\section*{RPA spin and charge susceptibilities and the paramagnon form}

\subsection*{Model and conventions}

Consider the Hubbard model on a three-dimensional Bravais lattice with a large number $N$ of sites $\mathbf R_i$ and volume $\Omega$ per site,
\begin{equation}
H=\sum_{\mathbf k\sigma}\varepsilon_{\mathbf k}\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow},
\qquad U>0,\qquad \varepsilon_{-\mathbf k}=\varepsilon_{\mathbf k}.
\end{equation}
The reference state is the paramagnetic Fermi sea at zero temperature, with occupations $f_{\mathbf k}=\theta(\mu-\varepsilon_{\mathbf k})$. The uniform Hartree shift is absorbed in the chemical potential $\mu$. We set $\hbar=1$ until Problem 7. A weak spin-dependent field couples through
\begin{equation}
H'=-\sum_{i\sigma}h_{i\sigma}(t)\,n_{i\sigma},\qquad
h_{i\sigma}(t)=h_\sigma e^{i(\mathbf q\cdot\mathbf R_i-\omega t)}+\text{c.c.},
\end{equation}
and is switched on adiabatically, so that $\omega$ stands for $\omega+i0$. The induced occupation per site has the same form, with amplitude $\delta n_\sigma$. The spin and charge susceptibilities are defined by
\begin{equation}\label{eq:def}
\chi_s=\frac{\delta n_\uparrow-\delta n_\downarrow}{h_\uparrow-h_\downarrow},\qquad
\chi_c=\frac{\delta n_\uparrow+\delta n_\downarrow}{h_\uparrow+h_\downarrow}.
\end{equation}
Both have the dimension of inverse energy, and at $U=0$ both equal the susceptibility $\chi_0$ per site and per spin. A static value at $\mathbf q=0$ means that $\omega=0$ is set first and $\mathbf q\to0$ is taken afterwards. The random-phase approximation (RPA) is the premise that each electron moves in the instantaneous mean field of the others, kept to first order in $h_\sigma$.

\subsection*{Statement}

\textbf{Susceptibilities.} In the RPA,
\begin{equation}\label{eq:rpa}
\chi_s(\mathbf q,\omega)=\frac{\chi_0(\mathbf q,\omega)}{1-U\chi_0(\mathbf q,\omega)},\qquad
\chi_c(\mathbf q,\omega)=\frac{\chi_0(\mathbf q,\omega)}{1+U\chi_0(\mathbf q,\omega)},
\end{equation}
where
\begin{equation}\label{eq:chi0}
\chi_0(\mathbf q,\omega)=\frac1N\sum_{\mathbf k}\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\Delta_{\mathbf k}-\omega-i0},\qquad
\Delta_{\mathbf k}=\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}.
\end{equation}

\textbf{Instability.} Let $\chi_0(\mathbf q,0)$ take its largest value $\bar\chi$ at $\mathbf q=\mathbf Q$, and put
\begin{equation}\label{eq:delta}
\delta=1-U\bar\chi .
\end{equation}
The paramagnet has a growing spin mode for $\delta<0$ and none for $\delta>0$. It has no growing charge mode.

\textbf{Paramagnon form.} Let the band be parabolic, or let it have $\mathbf Q\ne0$ and satisfy the premises of Problem 4. Then for $\delta\to0^+$, with $\mathbf p=\mathbf q-\mathbf Q$ and with $\xi p$ and $\omega/\omega_{\rm sf}$ held fixed,
\begin{equation}\label{eq:para}
\chi_s(\mathbf q,\omega)\simeq\frac{\chi_Q}{1+\xi^2p^2-i\omega/\omega_{\rm sf}},\qquad
\chi_Q=\frac{\bar\chi}{\delta},\qquad \xi^2\propto\frac{1-\delta}{\delta}.
\end{equation}
For $\mathbf Q\neq0$, under the premises of Problem 4, $\omega_{\rm sf}$ is independent of $\mathbf p$ and proportional to $\xi^{-2}$. For a parabolic band, with Fermi velocity $v_F$, the maximum lies at $\mathbf Q=0$ and the damping term is
\begin{equation}\label{eq:damp0}
\frac{\omega}{\omega_{\rm sf}}=\frac{\pi(1-\delta)}{2\delta}\,\frac{\omega}{v_Fq}.
\end{equation}

Problems 1 to 5 prove these statements. Problem 6 derives the spectrum, and Problem 7 evaluates it in a model for palladium.

\subsection*{Problem 1. The response of one spin species}

Show that at $U=0$ the response is $\delta n_\sigma=\chi_0h_\sigma$ with $\chi_0$ given by \eqref{eq:chi0}. Show that $\operatorname{Re}\chi_0$ is even and $\operatorname{Im}\chi_0$ is odd in real $\omega$, and that $\chi_0(\mathbf q,0)\ge0$.

\textbf{Solution.} The one-particle density matrix $\rho$ of one spin species obeys $i\,\partial_t\rho=[\varepsilon-h,\rho]$. Without the field it is diagonal in $\mathbf k$, with entries $f_{\mathbf k}$. The part of the potential $-h$ that varies as $e^{-i\omega t}$ has the matrix element $-h_\sigma$ from $\mathbf k$ to $\mathbf k+\mathbf q$. To first order in $h_\sigma$,
\begin{equation}
(\omega+i0)\,\delta\rho_{\mathbf k+\mathbf q,\mathbf k}
=\Delta_{\mathbf k}\,\delta\rho_{\mathbf k+\mathbf q,\mathbf k}-h_\sigma\,(f_{\mathbf k}-f_{\mathbf k+\mathbf q}).
\end{equation}
Solving for $\delta\rho$ and forming $\delta n_\sigma=N^{-1}\sum_{\mathbf k}\delta\rho_{\mathbf k+\mathbf q,\mathbf k}$ gives \eqref{eq:chi0}.

Because the band is even, the substitution $\mathbf k\to-\mathbf k-\mathbf q$ interchanges $\varepsilon_{\mathbf k}$ and $\varepsilon_{\mathbf k+\mathbf q}$. Applied to the term containing $f_{\mathbf k+\mathbf q}$, it gives
\begin{equation}\label{eq:sea}
\chi_0=\frac1N\sum_{\mathbf k}f_{\mathbf k}\left[\frac1{\Delta_{\mathbf k}-\omega-i0}+\frac1{\Delta_{\mathbf k}+\omega+i0}\right].
\end{equation}
Hence $\chi_0(\mathbf q,-\omega)=\chi_0(\mathbf q,\omega)^*$, which is the stated parity. Applying the substitution to the whole of \eqref{eq:chi0} and averaging the two expressions gives
\begin{equation}\label{eq:sym}
\chi_0=\frac1N\sum_{\mathbf k}\frac{A_{\mathbf k}}{\Delta_{\mathbf k}^2-(\omega+i0)^2},\qquad
A_{\mathbf k}=(f_{\mathbf k}-f_{\mathbf k+\mathbf q})\,\Delta_{\mathbf k}.
\end{equation}
The occupation does not increase with energy, so $A_{\mathbf k}\ge0$ and $\chi_0(\mathbf q,0)\ge0$.

\subsection*{Problem 2. The two channels and the instability}

Derive \eqref{eq:rpa}. Show that a spin mode of wave vector $\mathbf q\ne0$ grows if and only if $U\chi_0(\mathbf q,0)>1$, and that no charge mode grows.

\textbf{Solution.} The fields conserve the number of electrons of each spin, so the exchange averages $\langle c^\dagger_{i\uparrow}c_{i\downarrow}\rangle$ remain zero. Up to a term without operators, the mean-field interaction on site $i$ is then
\begin{equation}
U\,n_{i\uparrow}\langle n_{i\downarrow}\rangle+U\,n_{i\downarrow}\langle n_{i\uparrow}\rangle .
\end{equation}
An electron of spin $\sigma$ feels the additional potential $U\delta n_{-\sigma}$. Since $h_\sigma$ enters $H'$ with a minus sign, the effective field is $h_\sigma-U\delta n_{-\sigma}$. By Problem 1,
\begin{equation}
\delta n_\uparrow=\chi_0\,(h_\uparrow-U\delta n_\downarrow),\qquad
\delta n_\downarrow=\chi_0\,(h_\downarrow-U\delta n_\uparrow).
\end{equation}
The difference and the sum of these equations decouple:
\begin{equation}
(1\mp U\chi_0)\,(\delta n_\uparrow\mp\delta n_\downarrow)=\chi_0\,(h_\uparrow\mp h_\downarrow).
\end{equation}
With the definitions \eqref{eq:def}, the upper sign gives $\chi_s$ and the lower sign gives $\chi_c$ of \eqref{eq:rpa}. Their absorptive parts are
\begin{equation}\label{eq:abs}
\operatorname{Im}\chi_{s,c}=\frac{\operatorname{Im}\chi_0}{|1\mp U\chi_0|^2}.
\end{equation}

A growing mode is a solution without external field that has $\operatorname{Im}\omega>0$. It requires $\chi_0=\pm1/U$, a real number. At $\mathbf q=0$ every $A_{\mathbf k}$ vanishes, so $\chi_0=0$ for $\operatorname{Im}\omega>0$ and no uniform mode grows. Now take $\mathbf q\ne0$. For complex $\omega$, equation \eqref{eq:sym} shows that $\operatorname{Im}\chi_0$ equals $\operatorname{Im}(\omega^2)$ times a positive sum. The frequency of a growing mode must therefore be $\omega=i\nu$ with $\nu>0$. There
\begin{equation}
\chi_0(\mathbf q,i\nu)=\frac1N\sum_{\mathbf k}\frac{A_{\mathbf k}}{\Delta_{\mathbf k}^2+\nu^2},
\end{equation}
which falls monotonically from $\chi_0(\mathbf q,0)$ to zero as $\nu$ increases. It cannot equal $-1/U$, so no charge mode grows. It passes through $+1/U$ if and only if $U\chi_0(\mathbf q,0)>1$. As $U$ is raised, this condition is first met when $\delta$ changes sign, at the maximum $\mathbf Q$ if $\mathbf Q\ne0$ and at small nonzero $\mathbf q$ if $\mathbf Q=0$. This is the Stoner criterion.

\subsection*{Problem 3. The parabolic band}

Take $\varepsilon_{\mathbf k}=k^2/2m$, with the wave-vector sum extended over all of $\mathbf k$ space. Let $k_F$ be the Fermi wave number and $v_F=k_F/m$, and define
\begin{equation}\label{eq:xu}
N_0=\frac{\Omega mk_F}{2\pi^2},\qquad x=\frac{q}{2k_F},\qquad u=\frac{\omega}{v_Fq}.
\end{equation}
Here $N_0$ is the density of states at the Fermi level per site and per spin. Show that $\mathbf Q=0$ and $\bar\chi=N_0$, and that for small $x$ and $u$
\begin{equation}\label{eq:small}
\chi_0=N_0\left[1-\frac{q^2}{12k_F^2}+i\,\frac{\pi}{2}\,\frac{\omega}{v_Fq}+O(u^2,x^4)\right].
\end{equation}

\textbf{Solution.} Choose the $z$ axis along $\mathbf q$ and put $t=k_z/k_F$. Then $\Delta_{\mathbf k}=v_Fq\,(t+x)$, and the slice of the Fermi sphere between $t$ and $t+dt$ has the volume $\pi k_F^3(1-t^2)\,dt$. Replace $N^{-1}\sum_{\mathbf k}$ by $\Omega\int d^3k/(2\pi)^3$ in \eqref{eq:sea}. The prefactor is $\Omega k_F^3/(8\pi^2v_Fq)=N_0/8x$, so
\begin{equation}\label{eq:slice}
\chi_0=\frac{N_0}{8x}\int_{-1}^{1}dt\,(1-t^2)\left[\frac1{t+x-u-i0}+\frac1{t+x+u+i0}\right].
\end{equation}
Writing $1-t^2=(1-z^2)-(t+z)(t-z)$ gives the principal value
\begin{equation}
\mathrm P\!\int_{-1}^1\frac{1-t^2}{t+z}\,dt=2z+g(z),\qquad
g(z)=(1-z^2)\ln\left|\frac{1+z}{1-z}\right| .
\end{equation}
For $x+|u|<1$ both poles in \eqref{eq:slice} lie inside the interval. They contribute $i\pi[1-(x-u)^2]-i\pi[1-(x+u)^2]=4\pi i\,xu$ to the integral. In this range
\begin{equation}\label{eq:lind}
\frac{\chi_0}{N_0}=\frac12+\frac{g(x+u)+g(x-u)}{8x}+i\,\frac{\pi u}{2},
\end{equation}
and the real part has this form for all $x$ and $u$.

For $|z|<1$ the series of the logarithm gives
\begin{equation}
g(z)=2z-4\sum_{j=1}^\infty\frac{z^{2j+1}}{4j^2-1}.
\end{equation}
The static susceptibility for $x<1$ is therefore
\begin{equation}
\frac{\chi_0(\mathbf q,0)}{N_0}=\frac12+\frac{g(x)}{4x}=1-\sum_{j=1}^\infty\frac{x^{2j}}{4j^2-1},
\end{equation}
which decreases with $x$. For $x\ge1$ one has $g(x)\le0$ and thus $\chi_0(\mathbf q,0)\le N_0/2$. The maximum is $\bar\chi=N_0$, at $\mathbf Q=0$.

Finally, insert $g(z)=2z-\tfrac43z^3+\dots$ in \eqref{eq:lind} and use $(x+u)^3+(x-u)^3=2x^3+6xu^2$. The real part becomes $1-x^2/3-u^2$, up to terms of fourth order. With $x^2/3=q^2/12k_F^2$ this is \eqref{eq:small}.

\subsection*{Problem 4. Damping at a finite wave vector}

Now take a smooth band with $\mathbf Q\ne0$, and make three assumptions. First, $\chi_0$ is a smooth function of $\mathbf q$ and $\omega$ near $(\mathbf Q,0)$. Second, its static maximum is isotropic, $\chi_0(\mathbf Q+\mathbf p,0)=\bar\chi\,[1-bp^2+O(p^3)]$ with $b>0$. Third, the surfaces $\varepsilon_{\mathbf k}=\mu$ and $\varepsilon_{\mathbf k+\mathbf Q}=\mu$ intersect in closed lines on which the velocities $\mathbf v_{\mathbf k}=\nabla\varepsilon_{\mathbf k}$ and $\mathbf v_{\mathbf k+\mathbf Q}$ have a nonzero cross product. Show that
\begin{equation}\label{eq:expand}
\chi_0(\mathbf Q+\mathbf p,\omega)=\bar\chi\left[1-bp^2+i\,\frac{\omega}{W}+r\right],
\end{equation}
with a remainder $r=O(p^3,p\omega,\omega^2)$ and a finite energy $W$ given by an integral along those lines,
\begin{equation}\label{eq:hot}
\frac{\bar\chi}{W}=\frac{\Omega}{8\pi^2}\oint\frac{dl}{|\mathbf v_{\mathbf k}\times\mathbf v_{\mathbf k+\mathbf Q}|}.
\end{equation}

\textbf{Solution.} The imaginary part of \eqref{eq:chi0} is
\begin{equation}
\operatorname{Im}\chi_0(\mathbf Q,\omega)=\pi\Omega\int\frac{d^3k}{(2\pi)^3}\,(f_{\mathbf k}-f_{\mathbf k+\mathbf Q})\,\delta_{\rm D}(\varepsilon_{\mathbf k+\mathbf Q}-\varepsilon_{\mathbf k}-\omega),
\end{equation}
where $\delta_{\rm D}$ is the Dirac function. Near a line of intersection use as coordinates the arc length $l$ and the energies $E_1=\varepsilon_{\mathbf k}$ and $E_2=\varepsilon_{\mathbf k+\mathbf Q}$. The volume element is
\begin{equation}
d^3k=\frac{dl\,dE_1\,dE_2}{|\mathbf v_{\mathbf k}\times\mathbf v_{\mathbf k+\mathbf Q}|}.
\end{equation}
The Dirac function sets $E_2=E_1+\omega$. For $\omega>0$ the difference of occupations is then 1 for $\mu-\omega<E_1<\mu$ and zero elsewhere, so the $E_1$ integral supplies a factor $\omega$. To first order, $\operatorname{Im}\chi_0=\bar\chi\,\omega/W$ with $W$ from \eqref{eq:hot}. By the third assumption the line integral is finite and positive.

By Problem 1 the real part has no term linear in $\omega$. By smoothness, moving away from $\mathbf Q$ changes the imaginary part by $O(p\omega)$. Together with the static expansion this proves \eqref{eq:expand}.

The same line integral explains the factor $1/q$ in \eqref{eq:small}. Two Fermi spheres displaced by $q<2k_F$ meet in a circle of radius $k_\perp=(k_F^2-q^2/4)^{1/2}$, on which $|\mathbf v_{\mathbf k}\times\mathbf v_{\mathbf k+\mathbf q}|=k_\perp q/m^2$. The integral equals $2\pi m^2/q$, so
\begin{equation}
\operatorname{Im}\chi_0=\frac{\Omega m^2\omega}{4\pi q}=N_0\,\frac{\pi}{2}\,\frac{\omega}{v_Fq},
\end{equation}
in agreement with Problem 3. The coefficient of $\omega$ diverges as $q\to0$ because the two velocities become parallel.

\subsection*{Problem 5. The paramagnon form}

Take the band of Problem 3 or that of Problem 4, and let $U$ approach $1/\bar\chi$ from below at fixed band structure. Derive \eqref{eq:para} and \eqref{eq:damp0}, and find the order of the corrections.

\textbf{Solution.} The expansion \eqref{eq:small} has the form \eqref{eq:expand} with $p=q$ and
\begin{equation}\label{eq:bW}
\bar\chi=N_0,\qquad b=\frac1{12k_F^2},\qquad W=\frac{2v_Fq}{\pi},\qquad r=O(u^2,x^4).
\end{equation}
Both cases can thus be treated together. Since $U\bar\chi=1-\delta$,
\begin{equation}
1-U\chi_0=\delta+(1-\delta)\left(bp^2-i\,\frac{\omega}{W}-r\right).
\end{equation}
Factor out $\delta$ and define
\begin{equation}\label{eq:params}
\chi_Q=\frac{\bar\chi}{\delta},\qquad
\xi^2=\frac{1-\delta}{\delta}\,b,\qquad
\omega_{\rm sf}=\frac{\delta}{1-\delta}\,W=\frac{bW}{\xi^2}.
\end{equation}
The spin susceptibility \eqref{eq:rpa} becomes
\begin{equation}\label{eq:full}
\chi_s=\chi_Q\,\frac{1-bp^2+i\omega/W+r}{1+\xi^2p^2-i\omega/\omega_{\rm sf}-(1-\delta)\,r/\delta}.
\end{equation}
At fixed $\xi p$ and $\omega/\omega_{\rm sf}$, both $bp^2$ and $\omega/W$ are $O(\delta)$. The numerator of the fraction is therefore $1+O(\delta)+r$. The modulus of $1+\xi^2p^2-i\omega/\omega_{\rm sf}$ is at least 1, so the last term of the denominator causes a relative correction of order $r/\delta$.

For $\mathbf Q\ne0$ the scales are $p=O(\delta^{1/2})$ and $\omega=O(\delta)$, which give $r=O(\delta^{3/2})$. Equation \eqref{eq:para} follows with a relative correction $O(\delta^{1/2})$. The product $bW$ is a property of the band and does not depend on $U$, so $\omega_{\rm sf}\propto\xi^{-2}$.

For $\mathbf Q=0$ the scales are $x=O(\delta^{1/2})$ and $u=O(\delta)$, which give $r=O(\delta^2)$. Equation \eqref{eq:para} follows with a relative correction $O(\delta)$. Inserting \eqref{eq:bW} in \eqref{eq:params} yields
\begin{equation}\label{eq:ferro}
\xi^2=\frac{1-\delta}{12k_F^2\,\delta},\qquad
\omega_{\rm sf}=\frac{2\delta}{\pi(1-\delta)}\,v_Fq=\frac{v_Fq}{6\pi k_F^2\xi^2},
\end{equation}
which proves \eqref{eq:damp0}.

In both cases the static charge susceptibility at $\mathbf Q$ is $\bar\chi/(2-\delta)$. It tends to $\bar\chi/2$ while $\chi_Q$ diverges.

\subsection*{Problem 6. Spectrum and relaxation}

Show that \eqref{eq:para} describes a mode that relaxes without oscillating, the paramagnon. Find the position and width of its absorption peak, and the dynamic exponent $z$ defined by a relaxation rate proportional to $p^z$ at $\delta=0$.

\textbf{Solution.} Define the static susceptibility and the rate
\begin{equation}\label{eq:rate}
\chi(\mathbf q)=\frac{\chi_Q}{1+\xi^2p^2},\qquad
\gamma_{\mathbf q}=\omega_{\rm sf}\,(1+\xi^2p^2)=bW\,(\xi^{-2}+p^2).
\end{equation}
Then \eqref{eq:para} reads
\begin{equation}
\chi_s=\frac{\chi(\mathbf q)}{1-i\omega/\gamma_{\mathbf q}}
=\int_0^\infty dt\;e^{i\omega t}\,\chi(\mathbf q)\,\gamma_{\mathbf q}\,e^{-\gamma_{\mathbf q}t},
\end{equation}
where $t$ is now the time. The single pole lies at $\omega=-i\gamma_{\mathbf q}$, and the response to a short pulse decays exponentially with lifetime $1/\gamma_{\mathbf q}$. The absorptive part is
\begin{equation}
\operatorname{Im}\chi_s=\chi(\mathbf q)\,\frac{\omega\gamma_{\mathbf q}}{\omega^2+\gamma_{\mathbf q}^2}.
\end{equation}
Its derivative vanishes at $\omega=\gamma_{\mathbf q}$, where it reaches the height $\chi(\mathbf q)/2$. Half of this height is reached where $\omega^2-4\gamma_{\mathbf q}\omega+\gamma_{\mathbf q}^2=0$, that is, at $\omega=(2\pm\sqrt3)\gamma_{\mathbf q}$. The full width $2\sqrt3\,\gamma_{\mathbf q}$ thus exceeds the peak frequency. The spectrum reproduces the static response through the Kramers--Kronig integral
\begin{equation}
\frac2\pi\int_0^\infty\frac{d\omega}{\omega}\,\operatorname{Im}\chi_s=\chi(\mathbf q).
\end{equation}

At $\delta=0$ the term $\xi^{-2}$ in \eqref{eq:rate} vanishes. For $\mathbf Q\neq0$ this leaves $\gamma_{\mathbf q}=bWp^2$, so $z=2$. For the parabolic band,
\begin{equation}\label{eq:rate0}
\gamma_q=\frac{v_Fq}{6\pi k_F^2}\,(\xi^{-2}+q^2),
\end{equation}
so $z=3$. For $\delta>0$ this rate is linear in $q$ when $q\xi\ll1$ and cubic when $q\xi\gg1$.

\subsection*{Problem 7. Paramagnons in a model for palladium}

Represent the metal by the single parabolic band of Problem 3 with the following assumed parameters: a volume per site $\Omega$ of 0.015 nm$^3$, a filling $n$ of 0.4 carriers per site counting both spins, a mass $m$ of 5 electron masses, and a repulsion $U$ of 2 eV. All results below belong to this model and are not measured properties of palladium.

(a) Find $\delta$, the static spin and charge responses, and the magnetic volume susceptibility for a $g$ factor of 2.

(b) Find $\xi$ and the paramagnon energies and lifetimes at $q/k_F$ equal to 0.1, 0.2 and 0.4.

(c) Compare these energies with the absorption maxima of the unexpanded RPA.

\textbf{Solution.} (a) With $\hbar$ restored, the band quantities are
\begin{equation}
k_F=\left(\frac{3\pi^2n}{\Omega}\right)^{1/3},\quad
v_F=\frac{\hbar k_F}{m},\quad
E_F=\frac{\hbar^2k_F^2}{2m},\quad
N_0=\frac{\Omega mk_F}{2\pi^2\hbar^2}=\frac{3n}{4E_F}.
\end{equation}
They give a Fermi wave number of 9.24 nm$^{-1}$, a Fermi velocity of 214 km/s and a Fermi energy of 0.651 eV. The density of states $N_0$ is 0.461 eV$^{-1}$ per site and spin. The instability lies at $U=1/N_0$, which is 2.17 eV. The assumed repulsion is smaller: $UN_0$ is 0.922 and $\delta$ is 0.0783, so the model paramagnet has no growing mode.

The uniform spin response is enhanced by the Stoner factor $\chi_Q/N_0=1/\delta$, equal to 12.8. The charge response is reduced to $\chi_c/N_0=1/(2-\delta)$, equal to 0.520. By \eqref{eq:abs}, for $x\to0$ and $u\to0$ the ratio of spin to charge absorption is $(2-\delta)^2/\delta^2$, equal to 603.

Let $\uparrow$ denote the state whose magnetic moment is parallel to a field $B$. Then $h_\uparrow=-h_\downarrow=\mu_BB$, and the magnetization is $M=\mu_B(\delta n_\uparrow-\delta n_\downarrow)/\Omega$. By \eqref{eq:def} the SI volume susceptibility is
\begin{equation}
\chi_V=\frac{\mu_0M}{B}=\frac{2\mu_0\mu_B^2}{\Omega}\,\frac{N_0}{\delta},
\end{equation}
which equals 5.30 × 10⁻⁴.

(b) Equation \eqref{eq:ferro} gives a correlation length $\xi$ of 0.107 nm. The spin susceptibility of the model in paramagnon form is
\begin{equation}
\chi_s(q,\omega)\simeq\frac{N_0/\delta}{1+\xi^2q^2-iC\,\omega/(v_Fq)},\qquad
C=\frac{\pi(1-\delta)}{2\delta},
\end{equation}
where $N_0/\delta$ is 5.89 eV$^{-1}$ and $C$ is 18.5. Equations \eqref{eq:rate} and \eqref{eq:rate0} give the static responses, energies and lifetimes in the table. Its last column is the result of part (c).

\begin{center}
\begin{tabular}{cccccc}
\hline
$q/k_F$ & $q\xi$ & $\chi(q)/N_0$ & $\hbar\gamma_q$ (meV) & $1/\gamma_q$ (fs) & $\hbar\omega_{\max}$ (meV)\\
\hline
0.1 & 0.0991 & 12.7 & 7.11 & 92.6 & 6.86\\
0.2 & 0.198 & 12.3 & 14.6 & 45.0 & 14.1\\
0.4 & 0.396 & 11.0 & 32.6 & 20.2 & 31.3\\
\hline
\end{tabular}
\end{center}

(c) Write $L(x,u)$ for the real part of \eqref{eq:lind}. Equation \eqref{eq:abs} gives the unexpanded spectrum
\begin{equation}
\frac{\operatorname{Im}\chi_s}{N_0}=\frac{\pi u/2}{[1-UN_0L(x,u)]^2+(\pi UN_0u/2)^2}.
\end{equation}
For the three wave numbers the interval $0<u<1/2$ lies within the range $x+u<1$ of \eqref{eq:lind}. Maximizing numerically over this interval gives $u_{\max}$, and $\omega_{\max}=u_{\max}v_Fq$ is the frequency listed in the table. It lies below $\gamma_q$ by 3.5, 3.6 and 4.0 per cent, in the order of the rows. At these wave numbers the paramagnon form therefore locates the RPA absorption peak of the model to within 5 per cent, and the peak energy is less than a tenth of the particle--hole scale $\hbar v_Fq$.

A broad, asymmetric peak moves to higher energy and widens as $q$ grows in the spectra $\operatorname{Im}\chi_s/N_0$, drawn against $\hbar\omega$ for $q/k_F$ equal to 0.1, 0.2 and 0.4 with $\delta$ fixed at 0.0783. The paramagnon form follows the unexpanded RPA closely around each maximum, where it is slightly too low. In the tail at the smallest wave number, where $u$ is no longer small, it overestimates the absorption.

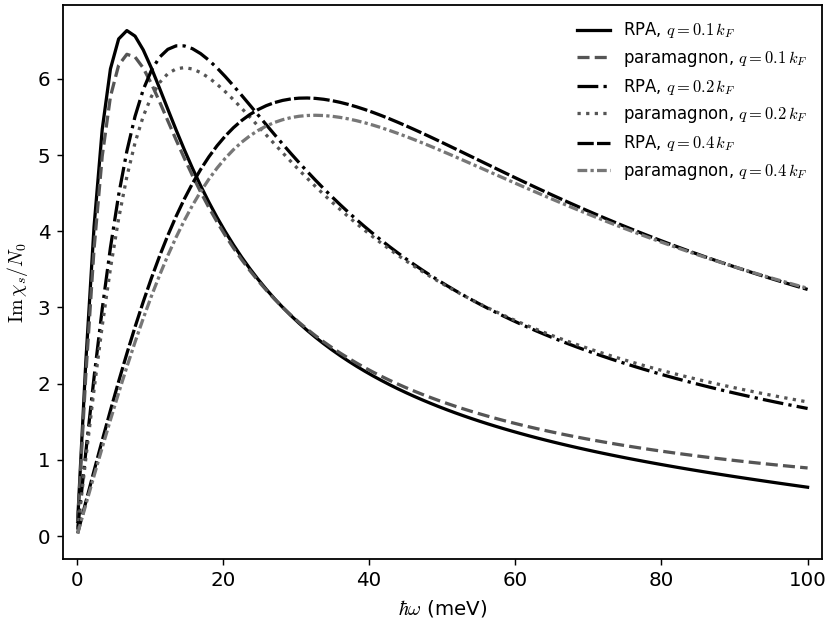

